# Placzek invariants and rotational Raman factors

## The scattering tensor

**Student:** The Raman amplitude contains a tensor with nine components, and each has a matrix element for every pair of magnetic sublevels. How can the strength and polarisation of a line depend on just three numbers?

**Lecturer:** That follows from three premises.

1. The molecule is free, so its Hamiltonian $H$ commutes with rotations and each level consists of sublevels $|JM\rangle$. Other quantum numbers are suppressed.
2. The $2J+1$ initial sublevels are equally populated, with no coherence between them, and the final sublevel $M'$ is not observed.
3. Light couples to the electric dipole operator $\mathbf d$ in second-order perturbation theory, and no energy denominator vanishes.

Let the incident photon have angular frequency $\omega$ and unit polarisation vector $\mathbf e$, and the scattered photon $\omega'$ and $\mathbf e'$. The molecule goes from energy $E$ to $E'$, so $\hbar\omega'=\hbar\omega-(E'-E)$. Under these premises the Kramers–Heisenberg formula gives the cross section for counting photons as

$$
\frac{d\sigma}{d\Omega}=\frac{\omega\,(\omega')^3}{c^4}\,W,\qquad
W=\frac1{2J+1}\sum_{M,M'}\bigl|\langle J'M'|A|JM\rangle\bigr|^2. \tag{1}
$$

The amplitude operator is $A=\sum_{ab}P_{ab}\,\alpha_{ab}$, where $a,b$ run over the laboratory axes $x,y,z$. The matrix $P_{ab}=(e'_a)^*e_b$ describes the light, and the molecule enters through

$$
\alpha_{ab}=\frac1{4\pi\varepsilon_0}\left[d_a\frac1{H-E-\hbar\omega}\,d_b+d_b\frac1{H-E+\hbar\omega'}\,d_a\right]. \tag{2}
$$

With the factor $1/4\pi\varepsilon_0$ included, $\alpha$ has the dimension of a volume.

**Student:** That looks like a polarisability. Can't I take it to be symmetric?

**Lecturer:** Not from these premises. Exchanging $a$ and $b$ exchanges the two denominators, and they differ. What we do know is that both denominators commute with rotations. Therefore $\alpha_{ab}$ transforms like a product of two vector components, and that is the property we shall use.

## Splitting into ranks

**Lecturer:** Any $3\times3$ matrix $X$ is the sum of an isotropic, an antisymmetric and a symmetric traceless part:

$$
X^{(0)}=\tfrac13(\operatorname{Tr}X)\,\mathbb 1,\qquad
X^{(1)}=\tfrac12(X-X^{\mathsf T}),\qquad
X^{(2)}=\tfrac12(X+X^{\mathsf T})-X^{(0)}. \tag{3}
$$

These parts have 1, 3 and 5 independent components. They are mutually orthogonal in the scalar product $\sum_{ab}X_{ab}^*Z_{ab}$, because a symmetric matrix is orthogonal to an antisymmetric one and a traceless matrix is orthogonal to $\mathbb 1$. With the squared norm $\|X\|^2=\sum_{ab}|X_{ab}|^2$, it follows that $\|X\|^2=\sum_k\|X^{(k)}\|^2$.

**Student:** Counting 1, 3 and 5 doesn't prove that the parts are spherical tensors of ranks 0, 1 and 2.

**Lecturer:** Then construct those tensors. Use the Condon–Shortley phases and the spherical unit vectors $\boldsymbol\xi_0=\hat{\mathbf z}$ and $\boldsymbol\xi_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$. Couple two of them with Clebsch–Gordan coefficients:

$$
(U^k_q)_{ab}=\sum_{\mu\nu}\langle1\mu\,1\nu|kq\rangle\,(\xi_\mu)_a(\xi_\nu)_b,\qquad
\alpha^k_q=\sum_{ab}(U^k_q)_{ab}\,\alpha_{ab}. \tag{4}
$$

The operators $\alpha^k_q$ are two vector indices coupled to angular momentum $k$, so they form an irreducible tensor of rank $k$. The nine matrices $U^k_q$ are orthonormal, because the $\boldsymbol\xi_\mu$ are orthonormal and the coupling is unitary. Inserting the coefficients gives in particular

$$
U^0_0=-\frac{\mathbb 1}{\sqrt3},\qquad U^2_0=\frac{\operatorname{diag}(-1,-1,2)}{\sqrt6}.
$$

Exchanging $\mu$ and $\nu$ multiplies the coefficient by $(-1)^k$. The three $U^1_q$ are therefore antisymmetric. The five $U^2_q$ are symmetric, and they are traceless because they are orthogonal to $U^0_0$. So the matrices of rank $k$ span the same space as the part $X^{(k)}$ in (3).

Now expand the matrix of the light in this basis, $P=\sum_{kq}p^k_q\,U^k_q$. Then

$$
A=\sum_{kq}p^k_q\,\alpha^k_q,\qquad
w_k\equiv\sum_q|p^k_q|^2=\|P^{(k)}\|^2. \tag{5}
$$

## The sum over sublevels

**Student:** But $W$ contains the square of that sum. The ranks should interfere.

**Lecturer:** For a single pair $M,M'$ they can. The cross terms cancel in the sum over pairs. Write the Wigner–Eckart theorem in the convention

$$
\langle J'M'|\alpha^k_q|JM\rangle=(-1)^{J'-M'}
\begin{pmatrix}J'&k&J\\-M'&q&M\end{pmatrix}
\langle J'\|\alpha^k\|J\rangle. \tag{6}
$$

The reduced element does not depend on $M$, $M'$ or $q$. We set it to zero when $J'$, $k$ and $J$ violate the triangle condition. When that condition holds, the real $3j$ symbols obey the orthogonality relation

$$
\sum_{M,M'}
\begin{pmatrix}J'&k&J\\-M'&q&M\end{pmatrix}
\begin{pmatrix}J'&\tilde k&J\\-M'&\tilde q&M\end{pmatrix}
=\frac{\delta_{k\tilde k}\,\delta_{q\tilde q}}{2k+1}. \tag{7}
$$

Insert (5) and (6) into (1). The sign $(-1)^{J'-M'}$ is common to all terms of one amplitude and drops out of the square. Relation (7) then removes every product with $k\ne\tilde k$ or $q\ne\tilde q$, leaving

$$
W=\sum_{k=0}^2\frac{w_k\,G_k}{2k+1},\qquad
G_k=\frac{|\langle J'\|\alpha^k\|J\rangle|^2}{2J+1}. \tag{8}
$$

The three numbers $G_0,G_1,G_2$ are the Placzek invariants of the line. Premise 2 was needed here: unequal populations would put an $M$-dependent weight inside the sum, and (7) would not apply.

**Student:** You have defined them by reduced matrix elements, so their values seem to depend on your convention in (6).

**Lecturer:** They can be written without it. Square (6) and sum over $M$, $M'$ and $q$. By (7), each of the $2k+1$ values of $q$ contributes the fraction $1/(2k+1)$ of the squared reduced element. Since the basis (4) is orthonormal, the sum over $q$ is also the Cartesian squared norm of the rank-$k$ part. Hence

$$
G_k=\frac1{2J+1}\sum_{M,M'}\sum_{ab}\bigl|\langle J'M'|\alpha^{(k)}_{ab}|JM\rangle\bigr|^2. \tag{9}
$$

So $G_k$ is the squared norm of the rank-$k$ part of the transition tensor, averaged over initial sublevels and summed over final ones. It is non-negative, and it vanishes if and only if that part vanishes for every pair of sublevels.

## Polarisation and the bound of 3/4

**Student:** We still need the nine coefficients $p^k_q$ for each arrangement of polarisers.

**Lecturer:** Equation (8) needs their norms $w_k$, and (5) lets us find those in Cartesian form. Let the dot product carry no complex conjugation of its own, and define

$$
u=|(\mathbf e')^*\cdot\mathbf e|^2,\qquad v=|\mathbf e'\cdot\mathbf e|^2.
$$

From $P_{ab}=(e'_a)^*e_b$ and the unit length of both vectors,

$$
\|P\|^2=1,\qquad|\operatorname{Tr}P|^2=u,\qquad\sum_{ab}P_{ab}^*P_{ba}=v.
$$

The isotropic part has squared norm $3\,|\operatorname{Tr}P/3|^2=u/3$. The matrices $\tfrac12(P\pm P^{\mathsf T})$ have squared norms $\tfrac14(1+1\pm2v)=(1\pm v)/2$. Removing the isotropic part from the symmetric one gives

$$
w_0=\frac u3,\qquad w_1=\frac{1-v}2,\qquad w_2=\frac{1+v}2-\frac u3.
$$

The three weights add up to 1, and (8) becomes

$$
W=\frac u3\,G_0+\frac{1-v}6\,G_1+\frac{3+3v-2u}{30}\,G_2. \tag{10}
$$

For linear polarisation, send the incident light along $x$ with $\mathbf e=\hat{\mathbf z}$ and observe along $y$. An analyser passing $\mathbf e'=\hat{\mathbf z}$ has $u=v=1$, and one passing $\mathbf e'=\hat{\mathbf x}$ has $u=v=0$. The two signals are

$$
W_\parallel=\frac{10G_0+4G_2}{30},\qquad W_\perp=\frac{5G_1+3G_2}{30}. \tag{11}
$$

The frequency factor in (1) is the same for both. Provided $G_0$ and $G_2$ are not both zero, the linear depolarisation ratio is therefore

$$
\boxed{\;\rho=\frac{W_\perp}{W_\parallel}=\frac{5G_1+3G_2}{10G_0+4G_2}\;} \tag{12}
$$

**Student:** I see no upper bound in that. Making $G_1$ large makes $\rho$ as large as I like.

**Lecturer:** The bound needs an extra condition. Subtract 3/4 and put the result over a common denominator. The terms in $G_2$ cancel in the numerator:

$$
\rho-\frac34=\frac{5\,(2G_1-3G_0)}{4\,(5G_0+2G_2)}. \tag{13}
$$

A symmetric transition tensor has $G_1=0$, so the right side is negative or zero, and

$$
0\le\rho\le\tfrac34\qquad(G_1=0).
$$

Within this case the lower limit is reached when $G_2=0$ and the upper limit when $G_0=0$.

**Student:** So a ratio below 3/4 proves that the tensor is symmetric?

**Lecturer:** No. By (13), any line with $2G_1<3G_0$ has such a ratio, whether or not $G_1$ vanishes. The valid inference runs the other way: $\rho>3/4$ requires $2G_1>3G_0$, and so proves that an antisymmetric part is present.

## The linear rotor

**Student:** Nothing so far tells me how the $G_k$ depend on $J$.

**Lecturer:** For that we add two premises about the molecule.

4. It is a rigid linear rotor with no electronic or vibrational angular momentum, and it stays in the same electronic and vibrational state. Its rotational wave functions are the spherical harmonics $Y_{JM}(\mathbf n)$, where $\mathbf n$ is the unit vector along its axis.
5. Between these states, the operator (2) is replaced by a real symmetric polarisability tensor fixed in the molecule. It has the value $\alpha_\parallel$ along the axis and $\alpha_\perp$ across it, the same for all rotational lines.

Define the mean $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$ and the anisotropy $\gamma=\alpha_\parallel-\alpha_\perp$. Then

$$
\alpha_{ab}=\alpha_\perp\delta_{ab}+\gamma\,n_an_b
=\bar\alpha\,\delta_{ab}+\gamma\left(n_an_b-\tfrac13\delta_{ab}\right). \tag{14}
$$

**Student:** You have just assumed the symmetry that you refused me earlier.

**Lecturer:** Yes, and that sets the range of each result. Equations (10) to (13) rest on premises 1 to 3, while the rotor formulas rest on all five.

In (14) the rank-1 part is absent, so $G_1=0$. The rank-0 part is a constant, so its matrix elements are diagonal in $J$ and $M$, and (9) gives $G_0=3\bar\alpha^2\delta_{JJ'}$. For rank 2, let $\theta$ be the polar angle of $\mathbf n$ and contract (14) with $U^2_0$:

$$
\alpha^2_0=\frac{\gamma\,(3n_z^2-1)}{\sqrt6}=\sqrt{\tfrac23}\;\gamma\,P_2(\cos\theta).
$$

Here $P_l$, with a single index, is a Legendre polynomial. The functions $C^2_q=\sqrt{4\pi/5}\,Y_{2q}$ form a rank-2 tensor with $C^2_0=P_2(\cos\theta)$. The other components of both tensors are generated from $q=0$ by the same commutators with the raising and lowering operators. Therefore $\alpha^2_q=\sqrt{2/3}\,\gamma\,C^2_q$ for every $q$.

Gaunt's formula for the integral of three spherical harmonics reads

$$
\langle J'M'|C^2_q|JM\rangle=(-1)^{M'}\sqrt{(2J+1)(2J'+1)}
\begin{pmatrix}J'&2&J\\0&0&0\end{pmatrix}
\begin{pmatrix}J'&2&J\\-M'&q&M\end{pmatrix}. \tag{15}
$$

Comparison with (6) identifies the reduced element:

$$
\langle J'\|C^2\|J\rangle=(-1)^{J'}\sqrt{(2J+1)(2J'+1)}
\begin{pmatrix}J'&2&J\\0&0&0\end{pmatrix}.
$$

Inserting it into (8) gives

$$
G_2=\tfrac23\gamma^2\,b_{J\to J'},\qquad
b_{J\to J'}=(2J'+1)\begin{pmatrix}J'&2&J\\0&0&0\end{pmatrix}^2. \tag{16}
$$

The numbers $b_{J\to J'}$ are the rotational Raman factors, or Placzek–Teller factors.

## Evaluating the factors

**Student:** That trades one unknown for a $3j$ symbol. Can we get it without a table?

**Lecturer:** Put $M=M'=q=0$ in (15), and use $Y_{J0}=\sqrt{(2J+1)/4\pi}\,P_J(t)$ with $t=\cos\theta$. The azimuthal integral gives $2\pi$ and the square roots cancel, so the squared $3j$ symbol equals half the integral of three Legendre polynomials. Thus

$$
b_{J\to J'}=\frac{2J'+1}2\int_{-1}^1P_{J'}(t)\,P_2(t)\,P_J(t)\,dt.
$$

The Legendre polynomials are orthogonal on this interval, with squared norm $2/(2J'+1)$. The right side is therefore an expansion coefficient:

$$
P_2(t)\,P_J(t)=\sum_{J'}b_{J\to J'}\,P_{J'}(t). \tag{17}
$$

We can find the same expansion from the recurrence $(2J+1)\,tP_J=(J+1)P_{J+1}+JP_{J-1}$. Applying it twice gives

$$
t^2P_J=\frac{(J+1)(J+2)}{(2J+1)(2J+3)}\,P_{J+2}+D_J\,P_J+\frac{J(J-1)}{(2J+1)(2J-1)}\,P_{J-2},
$$

where a term with a negative index has a zero coefficient. The middle coefficient collects the path up and then down, and the path down and then up:

$$
D_J=\frac{(J+1)^2}{(2J+1)(2J+3)}+\frac{J^2}{(2J+1)(2J-1)}=\frac{2J^2+2J-1}{(2J-1)(2J+3)}.
$$

The last step uses $(J+1)^2(2J-1)+J^2(2J+3)=(2J+1)(2J^2+2J-1)$.

Since $P_2=\tfrac32t^2-\tfrac12$, the outer coefficients are multiplied by 3/2, and the middle one becomes

$$
\tfrac32D_J-\tfrac12=\frac{(6J^2+6J-3)-(4J^2+4J-3)}{2(2J-1)(2J+3)}.
$$

The branches with $J'-J=+2,\,0,\,-2$ are called S, Q and O, and a line is labelled by its initial $J$. Reading off the coefficients in (17) gives

$$
\boxed{\;
\begin{aligned}
\text{S:}\quad b_{J\to J+2}&=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)},\\
\text{Q:}\quad b_{J\to J}&=\frac{J(J+1)}{(2J-1)(2J+3)},\\
\text{O:}\quad b_{J\to J-2}&=\frac{3J(J-1)}{2(2J+1)(2J-1)}.
\end{aligned}\;} \tag{18}
$$

**Student:** The triangle condition lets a rank-2 tensor connect $J=1$ to $J'=2$. Where did the lines with $J'=J\pm1$ go?

**Lecturer:** Parity removes them. The product $P_2P_J$ has the parity $(-1)^J$ under $t\to-t$, so it contains no $P_{J\pm1}$.

Equation (17) also gives a sum rule. At $t=1$ every Legendre polynomial equals 1, so

$$
b_{J\to J+2}+b_{J\to J}+b_{J\to J-2}=1.
$$

By (16), the values of $G_2$ for the lines leaving one level add up to $\tfrac23\gamma^2$, whatever $J$ is. For $J=0$ the S line takes all of it. For $J=1$ the S line takes 3/5 and the Q line takes 2/5.

**Student:** But (18) gives $b_{0\to2}=1$ and $b_{2\to0}=1/5$. The same matrix elements connect those two levels in both directions.

**Lecturer:** They do, and their summed squares are equal. The factor $b$ also contains the average over initial sublevels. Multiplying (16) by $2J+1$ undoes that average and leaves an expression symmetric in $J$ and $J'$:

$$
(2J+1)\,b_{J\to J'}=(2J'+1)\,b_{J'\to J}.
$$

Your factor of 5 is the number of sublevels of $J=2$.

## Polarisation of the rotational lines

**Lecturer:** Insert the three invariants of the rotor into (11):

$$
W_\parallel=\bar\alpha^2\delta_{JJ'}+\frac4{45}\gamma^2\,b_{J\to J'},\qquad
W_\perp=\frac1{15}\gamma^2\,b_{J\to J'}. \tag{19}
$$

For $\gamma\ne0$, every S and O line is pure rank 2 and has $\rho=3/4$. The Q lines are unshifted in frequency and contain the isotropic part as well, so they have

$$
\rho_{\mathrm Q}=\frac{3\gamma^2\,b_{J\to J}}{45\bar\alpha^2+4\gamma^2\,b_{J\to J}}.
$$

**Student:** I don't believe it for S(0). The state $J=0$ is spherically symmetric, so how can it turn the polarisation?

**Lecturer:** When the final state is also $J'=0$ it cannot: $b_{0\to0}=0$, so $W_\perp=0$. In S(0) the final states are not spherical, and we can check that line without any $3j$ symbols.

The anisotropic amplitudes for the two analysers are $\gamma(n_z^2-\tfrac13)$ and $\gamma\,n_xn_z$. Acting on the constant $Y_{00}$, the first gives a multiple of $Y_{20}$, and the second gives a combination of $Y_{21}$ and $Y_{2,-1}$. Both results lie entirely in the level $J'=2$. By completeness, the sum over $M'$ is then the average of the squared amplitude over the sphere. That average has $\langle t^2\rangle=1/3$, $\langle t^4\rangle=1/5$ and, for the azimuth $\varphi$, $\langle\cos^2\varphi\rangle=1/2$. Therefore

$$
W_\parallel=\gamma^2\left(\tfrac15-\tfrac29+\tfrac19\right)=\tfrac4{45}\gamma^2,\qquad
W_\perp=\tfrac12\gamma^2\left(\tfrac13-\tfrac15\right)=\tfrac1{15}\gamma^2.
$$

This agrees with (19) for $b_{0\to2}=1$. A photon scattered with the perpendicular polarisation leaves the molecule in $M'=\pm1$.

## The S(0) and S(1) lines of hydrogen

**Student:** Then S(0), with the factor 1, should give more photons than S(1), with the factor 3/5.

**Lecturer:** That comparison is per molecule in the initial level, and a gas also brings in the populations. Take H₂ process gas, modelled as a rotor with two identical spin-1/2 nuclei of mass $m$ at a distance $r$. The moment of inertia is $mr^2/2$, so

$$
E_J=BJ(J+1),\qquad B=\frac{\hbar^2}{mr^2}.
$$

The line S($J$) takes the energy $E_{J+2}-E_J=(4J+6)B$ from the photon. This is $6B$ for S(0) and $10B$ for S(1).

Take the electronic and vibrational state of the model to be even under exchange of the nuclei. Exchange sends $\mathbf n$ to $-\mathbf n$ and multiplies $Y_{JM}$ by $(-1)^J$. The total state of two identical fermions must change sign. Even $J$ therefore goes with the antisymmetric spin singlet, of weight $g_J=1$, and odd $J$ with the symmetric triplet, of weight $g_J=3$. The tensor (14) does not act on nuclear spin, so each spin state scatters with the cross section already found. In thermal equilibrium at temperature $T$, the fraction of molecules in level $J$ is

$$
f_J=\frac{g_J(2J+1)\,e^{-E_J/k_BT}}Z,\qquad
Z=\sum_Jg_J(2J+1)\,e^{-E_J/k_BT}. \tag{20}
$$

**Student:** You showed that the scattering does not connect even and odd $J$. Why should they be in equilibrium with each other?

**Lecturer:** That is a further premise, about how the gas was prepared. We also take the molecules to scatter these shifted lines independently, the light to leave the populations unchanged, and both lines to be detected with equal efficiency. The count rate of a line is then proportional to $f_J\,d\sigma/d\Omega$. From (1), (19) and (20), the ratio of the S(1) rate to the S(0) rate is

$$
R=\underbrace{9\,e^{-2B/k_BT}}_{\text{populations}}\;
\underbrace{\frac35\left(\frac{\hbar\omega-10B}{\hbar\omega-6B}\right)^3}_{\text{cross sections}}. \tag{21}
$$

The factor 9 is the spin weight 3 times the three sublevels of $J=1$. The anisotropy has cancelled, and $R$ is the same for either analyser because both lines have $\rho=3/4$.

For the numbers, take $m$ = 1.008 amu, a temperature of 300 K and an incident wavelength of 532 nm. Assume the round values $r$ = 0.75 Å and $\gamma$ = 0.3 Å$^3$, so that the results belong to this model of H₂. Then $B/hc$ = 59.5 cm⁻¹ and $B/k_BT$ = 0.285. Summing (20) through $J=20$ gives $Z$ = 7.71. Equations (1) and (18) to (20) yield the following values.

| Quantity | S(0) | S(1) |
|---|---|---|
| Transition $J\to J'$ | $0\to2$ | $1\to3$ |
| Raman shift (cm⁻¹) | 357 | 595 |
| Scattered wavelength (nm) | 542.3 | 549.4 |
| Factor $b_{J\to J+2}$ | 1 | 3/5 |
| $G_2$ (Å⁶) | 0.0600 | 0.0360 |
| Parallel $d\sigma/d\Omega$ (cm²/sr) | 1.47 × 10⁻³⁰ | 8.48 × 10⁻³¹ |
| Perpendicular $d\sigma/d\Omega$ (cm²/sr) | 1.10 × 10⁻³⁰ | 6.36 × 10⁻³¹ |
| Depolarisation ratio $\rho$ | 3/4 | 3/4 |
| Initial population $f_J$ | 0.130 | 0.660 |

**Student:** So S(0) does have the larger cross section, but fewer molecules start in its initial level.

**Lecturer:** Yes. The cross section of S(1) is 0.577 times that of S(0), while its initial level holds 5.09 times as many molecules. Their product (21) is $R$ = 2.94, so in this model at 300 K the S(1) line is the stronger of the two.

The plot below shows $R$ and its two factors in (21) against temperature, for the same model with $r$ = 0.75 Å, an incident wavelength of 532 nm, and even and odd $J$ kept in equilibrium. The ratio of cross sections stays at 0.577, while the ratio of populations falls as the gas is cooled and the molecules collect in $J=0$. The two lines are equally strong at 104 K, and below that temperature S(0) does give more photons, as you expected.

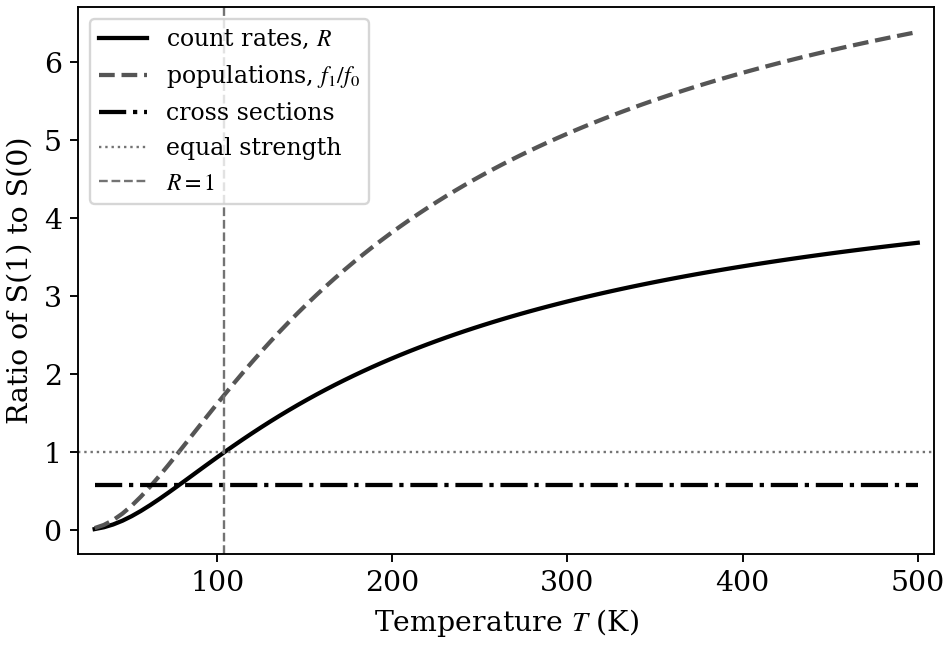

